\section{The zero-variance property and the spectral form of the local-energy variance}

\subsection{Definitions and statement}

Let $H$ be a Hermitian operator on a space of finite dimension, with an orthonormal basis of configurations $|x\rangle$ and matrix elements $H_{xy}=\langle x|H|y\rangle$. Its eigenvalues are $E_0\le E_1\le\dots$, with orthonormal eigenvectors $|\Phi_n\rangle$. A trial state $|\Psi\rangle$ has amplitudes $\Psi(x)=\langle x|\Psi\rangle$ and squared norm $N=\langle\Psi|\Psi\rangle>0$. Its expansion coefficients are normalised as
\begin{equation}
c_n=\frac{\langle\Phi_n|\Psi\rangle}{\sqrt N},\qquad \sum_n|c_n|^2=1 .
\label{eq:cn}
\end{equation}
Variational Monte Carlo draws configurations with probability $p(x)$ and evaluates the local energy $E_L(x)$ on them, where
\begin{equation}
p(x)=\frac{|\Psi(x)|^2}{N},\qquad E_L(x)=\frac{\langle x|H|\Psi\rangle}{\Psi(x)} .
\label{eq:local}
\end{equation}
The local energy is defined on the support $S$, the set of configurations with $\Psi(x)\neq0$. For a function on $S$ we write $\langle f\rangle=\sum_{x\in S}p(x)f(x)$. The variational energy, the local deviation from it and the variance are
\begin{equation}
E_V=\langle E_L\rangle,\qquad \varepsilon(x)=E_L(x)-E_V,\qquad \sigma^2=\langle|\varepsilon|^2\rangle .
\label{eq:defs}
\end{equation}
For a real local energy the last definition reads $\sigma^2=\langle E_L^2\rangle-E_V^2$. We impose the support condition
\begin{equation}
\langle x|H|\Psi\rangle=0\quad\text{for every }x\notin S .
\label{eq:support}
\end{equation}
It is met by every trial state without vanishing amplitudes, and by every eigenstate of $H$.

The first result is that, under this condition,
\begin{equation}
\sigma^2=\frac{\langle\Psi|(H-E_V)^2|\Psi\rangle}{\langle\Psi|\Psi\rangle}
=\sum_n|c_n|^2(E_n-E_V)^2 ,
\label{eq:main}
\end{equation}
and that $\sigma^2$ vanishes if and only if $\Psi$ is an eigenstate of $H$.

The second result concerns the sample mean $\bar E=M^{-1}\sum_{i=1}^M E_L(X_i)$. The configurations $X_1,\dots,X_M$ are taken from a stationary random sequence in which each member has the distribution $p$, and $\mathbb E$ denotes the expectation over random sequences or paths. For $\sigma>0$ define the autocorrelation coefficients and the integrated autocorrelation factor by
\begin{equation}
\rho_k=\frac{\mathrm{Re}\,\mathbb E\big[\varepsilon(X_i)^*\,\varepsilon(X_{i+k})\big]}{\sigma^2},
\qquad \tau=1+2\sum_{k=1}^{\infty}\rho_k ,
\label{eq:tau}
\end{equation}
where the series is required to converge absolutely. In this convention independent samples have $\tau=1$. The error bar $\delta E$ is the root-mean-square deviation of $\bar E$ from $E_V$. It obeys $M\,\delta E^2\to\sigma^2\tau$ as $M\to\infty$, so that for $\tau>0$ it has the asymptotic form
\begin{equation}
\delta E\simeq\sigma\sqrt{\frac{\tau}{M}} .
\label{eq:bar}
\end{equation}

\subsection{First derivation: the norm of the residual}

\paragraph{The mean.}
On the support, Eq.~\eqref{eq:local} gives $p(x)E_L(x)=\Psi(x)^*\langle x|H|\Psi\rangle/N$. The right-hand side is zero outside $S$, so its sum can be extended to all configurations. Completeness of the configuration basis then gives
\begin{equation}
E_V=\frac1N\sum_x\langle\Psi|x\rangle\langle x|H|\Psi\rangle
=\frac{\langle\Psi|H|\Psi\rangle}{N}=\sum_n|c_n|^2E_n .
\label{eq:mean}
\end{equation}
Thus $E_V$ is real, even when $E_L$ is complex, and $E_V\ge E_0$.

\paragraph{The variance.}
Introduce the residual of the eigenvalue equation,
\begin{equation}
|r\rangle=(H-E_V)|\Psi\rangle .
\end{equation}
We evaluate its squared norm in two bases. Its components in the configuration basis are
\begin{equation}
\langle x|r\rangle=
\begin{cases}
\varepsilon(x)\Psi(x), & x\in S,\\
\langle x|H|\Psi\rangle, & x\notin S .
\end{cases}
\end{equation}
Summing their squared moduli and dividing by $N$ yields
\begin{equation}
\frac{\langle r|r\rangle}{N}=\sigma^2+\frac1N\sum_{x\notin S}\big|\langle x|H|\Psi\rangle\big|^2 .
\label{eq:leak}
\end{equation}
The last term is the part of the residual that lies on configurations of zero probability. It is a sum of non-negative terms and vanishes precisely when Eq.~\eqref{eq:support} holds. In that case $\sigma^2=\langle r|r\rangle/N$. Since $H$ is Hermitian and $E_V$ is real, $\langle r|r\rangle=\langle\Psi|(H-E_V)^2|\Psi\rangle$, which is the first equality in Eq.~\eqref{eq:main}.

In the eigenbasis, $H$ acts to the left on $\langle\Phi_n|$ and gives
\begin{equation}
\langle\Phi_n|r\rangle=\sqrt N\,c_n(E_n-E_V) .
\end{equation}
Parseval's identity turns this into $\langle r|r\rangle/N=\sum_n|c_n|^2(E_n-E_V)^2$, the second equality in Eq.~\eqref{eq:main}.

\paragraph{Zero variance.}
A vector of zero norm is the zero vector. Hence $\sigma=0$, together with the support condition, implies $H|\Psi\rangle=E_V|\Psi\rangle$. Conversely, if $H|\Psi\rangle=E|\Psi\rangle$, then $E_L(x)=E$ throughout $S$, so that $E_V=E$ and $\sigma=0$. The argument does not select a level: it applies to an excited state and to any superposition within a degenerate level.

For a general trial state, replace each factor $(E_n-E_V)^2$ in Eq.~\eqref{eq:main} by the smallest of them and use Eq.~\eqref{eq:cn}. This gives
\begin{equation}
\min_n|E_n-E_V|\le\sigma ,
\end{equation}
so at least one eigenvalue lies within $\sigma$ of the variational energy.

\paragraph{The error bar.}
Each $X_i$ has the distribution $p$, and therefore $\mathbb E[\bar E]=E_V$. The mean squared error is the double sum
\begin{equation}
\delta E^2=\frac1{M^2}\sum_{i=1}^M\sum_{j=1}^M\mathbb E\big[\varepsilon(X_i)^*\,\varepsilon(X_j)\big] .
\end{equation}
The $M$ diagonal terms each equal $\sigma^2$. The terms $(i,j)$ and $(j,i)$ are complex conjugates, and by stationarity they add up to $2\sigma^2\rho_k$ with $k=|i-j|$. There are $M-k$ such pairs at separation $k$. Consequently
\begin{equation}
\delta E^2=\frac{\sigma^2\tau_M}{M},\qquad
\tau_M=1+2\sum_{k=1}^{M-1}\Big(1-\frac kM\Big)\rho_k .
\label{eq:tauM}
\end{equation}
Each term of the last sum is bounded in modulus by $|\rho_k|$ and tends to $\rho_k$ as $M$ grows. Dominated convergence gives $\tau_M\to\tau$, which proves Eq.~\eqref{eq:bar}. If $\sigma=0$, every sample equals $E_V$ and $\delta E=0$ for every $M$.

\subsection{Second derivation: generating functions of random walks}

This derivation starts again from the definitions \eqref{eq:local} and \eqref{eq:defs}. It represents imaginary-time evolution as an average over random paths and reads the variance from the short-time expansion of that average. We take $H_{xy}$ and $\Psi(x)$ real, with no vanishing amplitude, and impose the sign condition
\begin{equation}
H_{xy}\Psi(x)\Psi(y)\le0\qquad(x\neq y).
\label{eq:sign}
\end{equation}
The imaginary time $s$ has the dimension of an inverse energy, so rates have the dimension of an energy.

\paragraph{The jump process.}
Let a walker $Y_s$ jump from $x$ to $y\neq x$ at the rate
\begin{equation}
w(x\to y)=-H_{xy}\frac{\Psi(y)}{\Psi(x)} ,
\label{eq:rates}
\end{equation}
which is non-negative by Eq.~\eqref{eq:sign}. The flux $p(x)w(x\to y)=-H_{xy}\Psi(x)\Psi(y)/N$ is symmetric in $x$ and $y$. Detailed balance therefore holds, and a walker started from $p$ has the distribution $p$ at all later times. By the definition of the local energy, the total rate of leaving $x$ is
\begin{equation}
\Gamma(x)=\sum_{y\neq x}w(x\to y)=H_{xx}-E_L(x) .
\label{eq:escape}
\end{equation}

Along each path accumulate the deviation of the local energy, and for a real function $f$ form the weighted average over paths that start at $x$:
\begin{equation}
A_s=\int_0^s\varepsilon(Y_{s'})\,ds',\qquad
u(x,s)=\mathbb E\big[e^{-A_s}f(Y_s)\,\big|\,Y_0=x\big] .
\label{eq:u}
\end{equation}
During a first short interval $ds$, and to first order in $ds$, the walker acquires the weight $1-\varepsilon(x)\,ds$. It stays at $x$ with probability $1-\Gamma(x)\,ds$ or jumps to $y$ with probability $w(x\to y)\,ds$. The Markov property makes the remainder of the path an average of the same kind, so that
\begin{equation}
\frac{\partial u(x,s)}{\partial s}=-\big[\Gamma(x)+\varepsilon(x)\big]u(x,s)+\sum_{y\neq x}w(x\to y)\,u(y,s) .
\end{equation}
By Eq.~\eqref{eq:escape} the square bracket equals $H_{xx}-E_V$. Multiply by $\Psi(x)$ and insert the rates \eqref{eq:rates}. The function $\phi(x,s)=\Psi(x)u(x,s)$ then satisfies
\begin{equation}
\frac{\partial\phi}{\partial s}=-(H-E_V)\,\phi,\qquad \phi(x,0)=\Psi(x)f(x) .
\label{eq:imag}
\end{equation}
This linear system has the unique solution $\phi(s)=e^{-s(H-E_V)}\phi(0)$. Choose $f=1$ and average the starting point over $p$. The result is the Feynman--Kac identity
\begin{equation}
G(s)\equiv\mathbb E\big[e^{-A_s}\big]
=\frac{\langle\Psi|e^{-s(H-E_V)}|\Psi\rangle}{N}
=\sum_n|c_n|^2e^{-s(E_n-E_V)} .
\label{eq:FK}
\end{equation}

\paragraph{Short-time expansion.}
Let $B$ be the largest value of $|\varepsilon(x)|$ and $\Gamma_{\max}$ the largest escape rate. Both are finite because the configurations are finite in number. On every path $|A_s|\le Bs$, and hence
\begin{equation}
G(s)=1-\mathbb E[A_s]+\tfrac12\mathbb E[A_s^2]+O(s^3) .
\end{equation}
Stationarity gives $\mathbb E[A_s]=s\langle\varepsilon\rangle=0$. On a path without a jump, $A_s=s\,\varepsilon(Y_0)$. The paths with at least one jump have total probability at most $\Gamma_{\max}s$, and on them $A_s^2$ differs from $s^2\varepsilon(Y_0)^2$ by at most $B^2s^2$. It follows that
\begin{equation}
\big|\mathbb E[A_s^2]-s^2\sigma^2\big|\le B^2\Gamma_{\max}s^3,
\qquad G(s)=1+\tfrac12\sigma^2s^2+O(s^3) .
\label{eq:short}
\end{equation}
The spectral side of Eq.~\eqref{eq:FK} has the expansion
\begin{equation}
G(s)=1-s\sum_n|c_n|^2(E_n-E_V)+\frac{s^2}{2}\sum_n|c_n|^2(E_n-E_V)^2+O(s^3) .
\end{equation}
Equating the terms linear in $s$ gives $E_V=\sum_n|c_n|^2E_n$. Equating the quadratic terms gives the spectral form of $\sigma^2$. The quadratic term of the operator exponential in Eq.~\eqref{eq:FK} gives the operator form, and Eq.~\eqref{eq:main} is established.

\paragraph{Zero variance.}
If $\sigma=0$, then $\varepsilon$ vanishes at every configuration, $A_s=0$ on every path, and $G(s)=1$ for all $s\ge0$. With $z_n=s(E_n-E_V)$ and the relation $\sum_n|c_n|^2z_n=0$ just obtained, this means
\begin{equation}
\sum_n|c_n|^2\big(e^{-z_n}-1+z_n\big)=0 .
\end{equation}
The bracket is strictly positive for $z_n\neq0$. Hence $c_n=0$ whenever $E_n\neq E_V$, and $\Psi$ is an eigenstate. Conversely, an eigenstate has all its spectral weight at one energy, which the linear term identifies as $E_V$. Then $G(s)=1$, and Eq.~\eqref{eq:short} gives $\sigma=0$.

The sign condition also fixes which level this is. For $\sigma=0$ the function $u$ of Eq.~\eqref{eq:u} is an unweighted average of $f$ and stays bounded as $s$ grows. Choose $\Phi_0$ real and take $f(x)=\Phi_0(x)/\Psi(x)$. Equation~\eqref{eq:imag} gives $u=e^{s(E_V-E_0)}f$, which is bounded only if $E_V\le E_0$. Since $E_V$ is itself an eigenvalue, $E_V=E_0$.

\paragraph{The error bar.}
Let the samples $X_i$ be generated by an irreducible, aperiodic Markov chain with transition probabilities $P_{xy}$ from $x$ to $y$ and stationary distribution $p$. This chain need not be related to the jump process. Write $\mathbf 1$ for the column of ones, $I$ for the unit matrix and $D$ for the diagonal matrix with entries $\varepsilon(x)$. Then $P\mathbf 1=\mathbf 1$ and $p^TP=p^T$. Summation over all sequences of configurations gives the generating function
\begin{equation}
Z_M(\lambda)=\mathbb E\Big[\exp\Big(\lambda\sum_{i=1}^M\varepsilon(X_i)\Big)\Big]
=p^T\big(e^{\lambda D}P\big)^M\mathbf 1 .
\end{equation}
The second derivative of $\ln Z_M$ at $\lambda=0$ is the variance of the sum in the exponent, which is $M^2\delta E^2$.

By the Perron--Frobenius theorem, the eigenvalue $1$ of $P$ is simple and all other eigenvalues have smaller modulus. For complex $\lambda$ in a small disc about zero, $e^{\lambda D}P$ therefore has a simple dominant eigenvalue $\kappa(\lambda)$ that is analytic in $\lambda$. On that disc $Z_M=a(\lambda)\kappa(\lambda)^M[1+O(b^M)]$ uniformly, with $a$ analytic, $a(0)=1$ and a constant $b<1$. Thus
\begin{equation}
M^2\delta E^2=M\,\frac{d^2\ln\kappa}{d\lambda^2}\bigg|_{\lambda=0}+O(1) .
\label{eq:cumulant}
\end{equation}
Expand $\kappa=1+\lambda\kappa_1+\lambda^2\kappa_2+\dots$ and the right eigenvector $v=\mathbf 1+\lambda h+\lambda^2v_2+\dots$, normalised by $p^Tv=1$. The first two orders of $e^{\lambda D}Pv=\kappa v$ are
\begin{align}
\varepsilon+Ph&=\kappa_1\mathbf 1+h,\\
\tfrac12D\varepsilon+DPh+Pv_2&=\kappa_2\mathbf 1+\kappa_1h+v_2 .
\end{align}
Multiplying the first equation by $p^T$ gives $\kappa_1=\langle\varepsilon\rangle=0$, and leaves
\begin{equation}
(I-P)h=\varepsilon,\qquad \langle h\rangle=0 .
\label{eq:poisson}
\end{equation}
Multiplying the second by $p^T$ removes $v_2$. With $Ph=h-\varepsilon$ it gives
\begin{equation}
2\kappa_2=\sigma^2+2\langle\varepsilon\,Ph\rangle=2\langle\varepsilon h\rangle-\sigma^2 .
\label{eq:kappa2}
\end{equation}
On functions of zero mean the powers of $P$ decay geometrically, so Eq.~\eqref{eq:poisson} is solved by $h=\sum_{k\ge0}P^k\varepsilon$. For a Markov chain $\langle\varepsilon\,P^k\varepsilon\rangle=\sigma^2\rho_k$, and therefore $2\kappa_2=\sigma^2\tau$. Since $\kappa_1=0$, the second derivative in Eq.~\eqref{eq:cumulant} equals $2\kappa_2$, and
\begin{equation}
\delta E^2=\frac{\sigma^2\tau}{M}+O(M^{-2}),\qquad
\tau=\frac{2\langle\varepsilon h\rangle}{\sigma^2}-1 .
\label{eq:tauh}
\end{equation}
This proves Eq.~\eqref{eq:bar} and expresses $\tau$ through the solution of one linear system.

\subsection{The two-site Hubbard model of H$_2$}

The model keeps one orbital on each of the two nuclei and takes these orbitals to be orthonormal. With hopping energy $t>0$ and on-site repulsion $U>0$, and with the orbital energy and the nuclear repulsion omitted as constants,
\begin{equation}
H=-t\sum_{\alpha=\uparrow,\downarrow}\big(a^\dagger_{1\alpha}a_{2\alpha}+a^\dagger_{2\alpha}a_{1\alpha}\big)+U\hat n_d,
\qquad \hat n_d=\sum_{i=1,2}\hat n_{i\uparrow}\hat n_{i\downarrow} .
\end{equation}
Here $a^\dagger_{i\alpha}$ creates an electron of spin $\alpha$ on site $i$, and $\hat n_{i\alpha}=a^\dagger_{i\alpha}a_{i\alpha}$. For two electrons of opposite spin we use the configurations $|ij\rangle=a^\dagger_{i\uparrow}a^\dagger_{j\downarrow}|0\rangle$ in the order $11,12,21,22$. The configurations $11$ and $22$ are called ionic, and $12$ and $21$ covalent.

The state with both electrons in the bonding orbital has equal amplitudes on all four configurations. The Gutzwiller factor $g^{\hat n_d}$, with $g$ real, multiplies the ionic amplitudes by $g$. Thus
\begin{equation}
H=\begin{pmatrix}U&-t&-t&0\\-t&0&0&-t\\-t&0&0&-t\\0&-t&-t&U\end{pmatrix},
\qquad \Psi=\begin{pmatrix}g\\1\\1\\g\end{pmatrix},\qquad N=2(1+g^2) .
\end{equation}

\paragraph{Average over configurations.}
For $g\neq0$ the ionic and covalent local energies, and the total probability $q$ of the ionic configurations, are
\begin{equation}
E_I=U-\frac{2t}{g},\qquad E_C=-2tg,\qquad q=\frac{g^2}{1+g^2} .
\end{equation}
With $\Delta=E_I-E_C$, the deviations are $\varepsilon_I=(1-q)\Delta$ and $\varepsilon_C=-q\Delta$. The mean and variance of this two-valued distribution are
\begin{equation}
E_V=\frac{Ug^2-4tg}{1+g^2},\qquad
\sigma^2=q(1-q)\Delta^2=\frac{(2tg^2+Ug-2t)^2}{(1+g^2)^2} .
\label{eq:dimer}
\end{equation}
The variance vanishes at the two roots of the quadratic, $g=g_0$ and $g=-1/g_0$, where
\begin{equation}
g_0=\frac{R-U}{4t},\qquad R=\sqrt{U^2+16t^2} .
\end{equation}

\paragraph{Sum over eigenstates.}
The vectors $(0,1,-1,0)$ and $(1,0,0,-1)$ are eigenvectors with energies $0$ and $U$, and both are orthogonal to $\Psi$. On the normalised symmetric covalent and ionic combinations, $H$ has diagonal elements $0$ and $U$ and off-diagonal element $-2t$. The remaining eigenvalues are therefore
\begin{equation}
E_-=\frac{U-R}{2}=-2tg_0,\qquad E_+=\frac{U+R}{2}=\frac{2t}{g_0} .
\end{equation}
Their eigenvectors are proportional to $(g_0,1,1,g_0)$ and $(1,-g_0,-g_0,1)$. The two zeros of the variance are thus the ground state and the highest state. The overlaps with $\Psi$ give the weights
\begin{equation}
|c_-|^2=\frac{(1+gg_0)^2}{(1+g^2)(1+g_0^2)},\qquad
|c_+|^2=\frac{(g-g_0)^2}{(1+g^2)(1+g_0^2)} .
\label{eq:weights}
\end{equation}
Because $E_V-E_-=R|c_+|^2$ and $E_+-E_V=R|c_-|^2$, the spectral sum is
\begin{equation}
\sigma^2=R^2|c_-|^2|c_+|^2=(E_V-E_-)(E_+-E_V) .
\label{eq:twolevel}
\end{equation}
The identities $R=2t(1+g_0^2)/g_0$ and $2tg^2+Ug-2t=2t(g-g_0)(g+1/g_0)$ turn this into Eq.~\eqref{eq:dimer}, in agreement with Eq.~\eqref{eq:main}. To leading order in $g-g_0$,
\begin{equation}
E_V-E_-\simeq\frac{R\,(g-g_0)^2}{(1+g_0^2)^2},\qquad
\sigma\simeq\frac{R\,|g-g_0|}{1+g_0^2} .
\end{equation}
The excess energy is quadratic in the error of the parameter, while the standard deviation is linear in it.

The Gutzwiller parameter $g$ is varied in the figure, which compares the standard deviation $\sigma$ and the excess energy $E_V-E_-$ with their linear and quadratic leading-order forms, for the assumed values $t=3$~eV and $U=9$~eV. Both quantities vanish at $g_0=0.500$, where the trial state is the ground state, $\sigma$ with a kink and $E_V-E_-$ with a smooth minimum. Near $g_0$ the spread of the local energy is therefore much larger than the error of the variational energy.

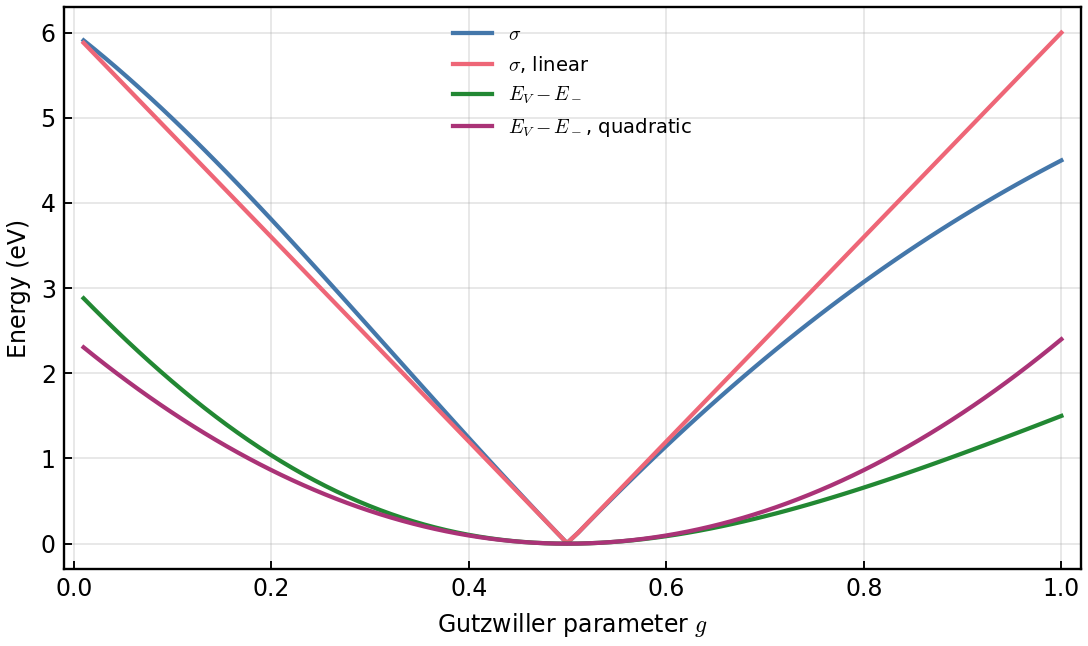

\paragraph{A Metropolis chain.}
Take $0<g\le1$. At each step, with probability $\eta$ where $0<\eta<1$, choose one of the two electrons with equal probability and propose to move it to the other site. Accept the move from $x$ to $y$ with probability $\min[1,p(y)/p(x)]$. Record a sample after every step, whether or not the configuration has changed.

Each accepted move exchanges ionic and covalent character. An ionic configuration becomes covalent with probability $\eta$, and a covalent one becomes ionic with probability $\eta g^2$. The chain connects all four configurations and can stay at each, so it is irreducible and aperiodic. Its action on the deviation is $(P\varepsilon)_I=\varepsilon_I-\eta\Delta$ and $(P\varepsilon)_C=\varepsilon_C+\eta g^2\Delta$, that is,
\begin{equation}
P\varepsilon=\mu\,\varepsilon,\qquad \mu=1-\eta(1+g^2) .
\end{equation}
For $g\neq g_0$ it follows that $\rho_k=\mu^k$, and the sums in Eqs.~\eqref{eq:tau} and \eqref{eq:tauM} give
\begin{equation}
\tau=\frac{1+\mu}{1-\mu}=\frac{2}{\eta(1+g^2)}-1,\qquad
\tau_M=\tau-\frac{2\mu(1-\mu^M)}{M(1-\mu)^2} .
\label{eq:taudimer}
\end{equation}
In the second route, Eq.~\eqref{eq:poisson} has the solution $h=\varepsilon/(1-\mu)$, and Eq.~\eqref{eq:tauh} gives the same $\tau$. The parameter $\eta$ of the sampler enters $\tau$ but not $\sigma$. For $\eta(1+g^2)>1$ successive samples are anticorrelated and $\tau<1$.

\paragraph{Numerical values.}
We assume the model parameters $t=3$~eV and $U=9$~eV, so the following numbers are those of the model. They give $g_0=0.500$, $E_-=-3.00$~eV and $E_+=12.00$~eV. The table evaluates Eqs.~\eqref{eq:weights}, \eqref{eq:dimer}, \eqref{eq:taudimer} and \eqref{eq:bar} for $\eta=0.5$ and $M=10000$. At $g_0$ the coefficients $\rho_k$ are undefined and the error bar is zero.

\begin{center}
\begin{tabular}{cccccc}
\hline
$g$ & $|c_+|^2$ & $E_V$ (eV) & $\sigma$ (eV) & $\tau$ & $\delta E$ (meV)\\
\hline
0.1 & 0.1267 & $-1.099$ & 4.990 & 2.96 & 85.9\\
0.3 & 0.0294 & $-2.560$ & 2.532 & 2.67 & 41.4\\
$g_0$ & 0 & $-3.000$ & 0 & -- & 0\\
0.7 & 0.0215 & $-2.678$ & 2.174 & 1.68 & 28.2\\
1.0 & 0.1000 & $-1.500$ & 4.500 & 1.00 & 45.0\\
\hline
\end{tabular}
\end{center}

In these rows $\mu\ge0$, so $0\le\tau-\tau_M\le2\mu/[M(1-\mu)^2]$. This bound is largest in the first row, where it equals $0.00039$.

\paragraph{A vanishing amplitude.}
At $g=0$ the trial state is $(0,1,1,0)$, and $H\Psi=(-2t,0,0,-2t)$. The local energy is zero on both configurations of the support, so $E_V=0$ and the sampled variance is zero. The state is nevertheless not an eigenstate, and it violates Eq.~\eqref{eq:support}. The last term of Eq.~\eqref{eq:leak} equals $4t^2$ and supplies the whole of the spectral sum, $-E_-E_+=4t^2$.

For $g\to0$ through positive values, Eq.~\eqref{eq:dimer} gives $\sigma^2\to4t^2$, so the variance is discontinuous at $g=0$. The limit is carried by the ionic configurations, whose probability falls as $g^2$ while their squared deviation grows as $4t^2/g^2$. A stationary run of the Metropolis chain contains no ionic configuration with probability $(1-q)(1-\eta g^2)^{M-1}$. For $g=0.001$ and the values of $\eta$ and $M$ above, this probability is $0.995$. Such a run records $M$ identical local energies, although $\sigma=5.99$~eV.

\subsection{What each route assumes}

Both routes take $H$ Hermitian, the configuration basis orthonormal and complete, and the trial state fixed during sampling. Both use the spectral theorem to introduce the weights $|c_n|^2$. For the error bar, both require the samples to be stationary with distribution $p$ from the first sample onward. Neither assumes a Gaussian distribution of $\bar E$, since $\delta E$ is defined as a root-mean-square error, and neither assumes detailed balance for the sequence $X_i$.

The first route uses Hermiticity to identify the squared norm of the residual with the expectation value of $(H-E_V)^2$. It allows complex amplitudes and matrix elements of any sign or phase. Its further premise for Eq.~\eqref{eq:main} is the support condition, which Eq.~\eqref{eq:leak} shows to be both necessary and sufficient. In the Hubbard model it covers every $g\neq0$, including the excited eigenstate at $g=-1/g_0$. For the error bar, this route needs absolutely summable autocorrelations but no Markov property, and Eq.~\eqref{eq:tauM} holds at every finite $M$.

The second route uses the symmetry of $H$ to make $p$ stationary under the jump process. It needs real, non-vanishing amplitudes and the sign condition \eqref{eq:sign}, so that the quantities \eqref{eq:rates} are rates. It also needs bounded local energies and escape rates, which control the remainder in Eq.~\eqref{eq:short} and which a finite configuration space guarantees. These stronger premises yield the whole function $G(s)$ and the stronger conclusion that a trial state of zero variance is a ground state. In the Hubbard model the non-zero products in Eq.~\eqref{eq:sign} all equal $-tg$, so this route covers $g>0$, where $g_0$ is the single zero of the variance. For the error bar it assumes a finite, irreducible and aperiodic Markov chain. The convergence of the series for $\tau$ is then a consequence, as is the order $M^{-2}$ of the remainder in Eq.~\eqref{eq:tauh}.